# Mobility as a ratio of Fermi–Dirac integrals

## Premises and conventions

An isotropic parabolic band in $d$ dimensions has $E=\hbar^2k^2/2m$, measured from the band edge, and density of states $g(E)=C\,E^{d/2-1}$, spin included. The field is weak, static and uniform. The relaxation time is $\tau=\tau_0(E/k_BT)^s$ with $s+d/2>0$. The charge magnitude is $e$, the chemical potential is $E_F$, and $\eta=E_F/k_BT$.

Two kinds of integral appear, both for $j>-1$:

$$I_j(\eta)=\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1},\qquad F_j(\eta)=\frac{I_j(\eta)}{\Gamma(j+1)}.$$

$I_j$ is unnormalised and $F_j$ is Gamma-normalised.

## Wrong attempt

**This attempt is wrong. Do not use its result.**

**Line 1.** With $x=E/k_BT$, the carrier density is

$$n=C(k_BT)^{d/2}\,I_{d/2-1}(\eta).$$

**Line 2.** The linearised Boltzmann equation gives $\sigma=e^2\int g\,\langle v_x^2\rangle\,\tau\,(-\partial f/\partial E)\,dE$, where $f$ is the Fermi function and isotropy gives $\langle v_x^2\rangle=2E/(md)$. Hence

$$\sigma=\frac{2e^2\tau_0}{md}\,C(k_BT)^{d/2}\int_0^\infty x^{s+d/2}\left(-\frac{df}{dx}\right)dx.$$

**Line 3.** Integration by parts has no boundary term, because $s+d/2>0$. The integral becomes $(s+d/2)\,I_{s+d/2-1}$, and $\mu=\sigma/(ne)$ is

$$\mu=\frac{e\tau_0}{m}\left(1+\frac{2s}{d}\right)\frac{I_{s+d/2-1}(\eta)}{I_{d/2-1}(\eta)}.$$

**Line 4.** Insert the normalised integrals for the $I_j$:

$$\mu_{\text{wrong}}=\frac{e\tau_0}{m}\left(1+\frac{2s}{d}\right)\frac{F_{s+d/2-1}(\eta)}{F_{d/2-1}(\eta)}.$$

For $d=3$ and $s=-1/2$ this wrong formula reads $\mu_{\text{wrong}}=\frac{2}{3}(e\tau_0/m)\,F_0/F_{1/2}$.

## The symptom

Take $\eta\to\infty$. In the conductivity integral, $-\partial f/\partial E$ then acts as $\delta(E-E_F)$, so

$$\sigma\to\frac{2e^2}{md}\,C E_F^{d/2}\,\tau(E_F),\qquad n\to\frac{2}{d}\,C E_F^{d/2},$$

and the mobility must tend to $e\tau(E_F)/m$.

The normalised integrals tend to $F_j\to\eta^{j+1}/\Gamma(j+2)$. For $d=3$, $s=-1/2$, line 4 therefore gives

$$\mu_{\text{wrong}}\to\frac{2}{3}\,\Gamma\!\left(\tfrac52\right)\frac{e\tau_0}{m}\,\eta^{-1/2}=\frac{\sqrt\pi}{2}\,\frac{e\tau(E_F)}{m}.$$

The surplus factor $\sqrt\pi/2$ gives the error away.

## The faulty line

Line 4 is at fault. It replaces $I_j$ by $F_j$, although $I_j=\Gamma(j+1)F_j$. The two integrals have different indices when $s\neq0$, so their Gamma factors need not cancel. Lines 1 to 3 stand.

## Mended derivation

Insert $I_j=\Gamma(j+1)F_j$ in line 3. The prefactor becomes

$$\left(1+\frac{2s}{d}\right)\frac{\Gamma(s+d/2)}{\Gamma(d/2)}=\frac{(s+d/2)\,\Gamma(s+d/2)}{(d/2)\,\Gamma(d/2)}=\frac{\Gamma(s+d/2+1)}{\Gamma(d/2+1)},$$

and the mobility is

$$\boxed{\mu=\frac{e\tau_0}{m}\,\frac{\Gamma(s+d/2+1)}{\Gamma(d/2+1)}\,\frac{F_{s+d/2-1}(\eta)}{F_{d/2-1}(\eta)}}$$

Both limits follow:

- **$\eta\to-\infty$:** every $F_j\to e^\eta$, so the ratio of integrals tends to 1 and $\mu\to(e\tau_0/m)\,\Gamma(s+d/2+1)/\Gamma(d/2+1)$, the Boltzmann value.
- **$\eta\to\infty$:** the ratio of integrals tends to $\eta^s\,\Gamma(d/2+1)/\Gamma(s+d/2+1)$. The Gamma functions cancel, and $\mu\to e\tau_0\eta^s/m=e\tau(E_F)/m$.

## Size of the error: a Bi₂Te₃ model near $\eta=0$

Model the conduction band as one isotropic parabolic band in three dimensions, with an assumed mass of 0.2 electron masses and an assumed $\tau_0$ of 10⁻¹³ s, at 300 K. Acoustic scattering is taken as elastic, with a rate proportional to the density of final states. Then $\tau\propto E^{1-d/2}$, which means $s=-1/2$ for $d=3$.

The band gap is 0.17 eV (compiled value, Park 2016), used here at 300 K. With an assumed valence band of the same mass and $\tau_0$, the ratio of hole to electron conductivity is $F_0(-\eta-E_g/k_BT)/F_0(\eta)$. At $\eta=0$ it is 0.20 %, so electrons carry nearly all the current in this model.

The electron mobilities in cm²/(V s) are:

| $\eta$ | mended formula | wrong formula |
|---|---|---|
| −1 | 632 | 560 |
| 0 | 599 | 531 |
| 1 | 551 | 489 |

The ratio of the two formulas does not depend on $\eta$, $m$ or $\tau_0$:

$$\frac{\mu_{\text{wrong}}}{\mu}=\frac{\Gamma(d/2)}{\Gamma(s+d/2)}=\frac{\sqrt\pi}{2}\quad\text{for } d=3,\ s=-\tfrac12.$$

The slip makes the mobility 11.4 % too small. Conversely, a $\tau_0$ extracted from a given mobility with the wrong formula comes out 12.8 % too large.

**Choose a test that can see the slip.** For $s=0$ the ratio is 1 in every dimension, so a constant relaxation time hides the error. The same acoustic model in two dimensions has $s=0$ and hides it too. The degenerate limit with $d=3$, $s=-1/2$ exposes it.

Which of the two formulas reaches the required degenerate limit? The plot shows each mobility divided by $e\tau(E_F)/m$ as a function of $\eta$, for $d=3$ and $s=-1/2$. The mended curve approaches 1 as $\eta$ grows, while the wrong one levels off near $\sqrt\pi/2\approx$ 0.886.

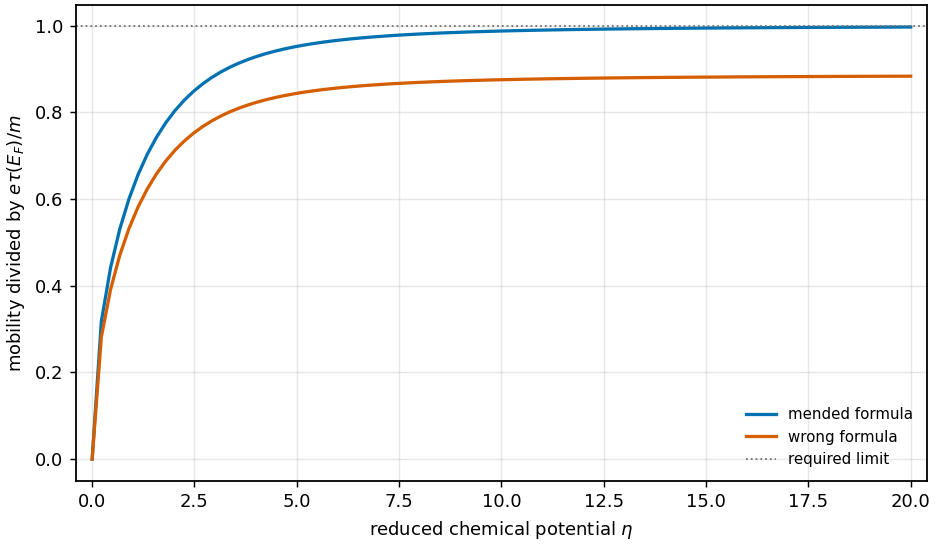

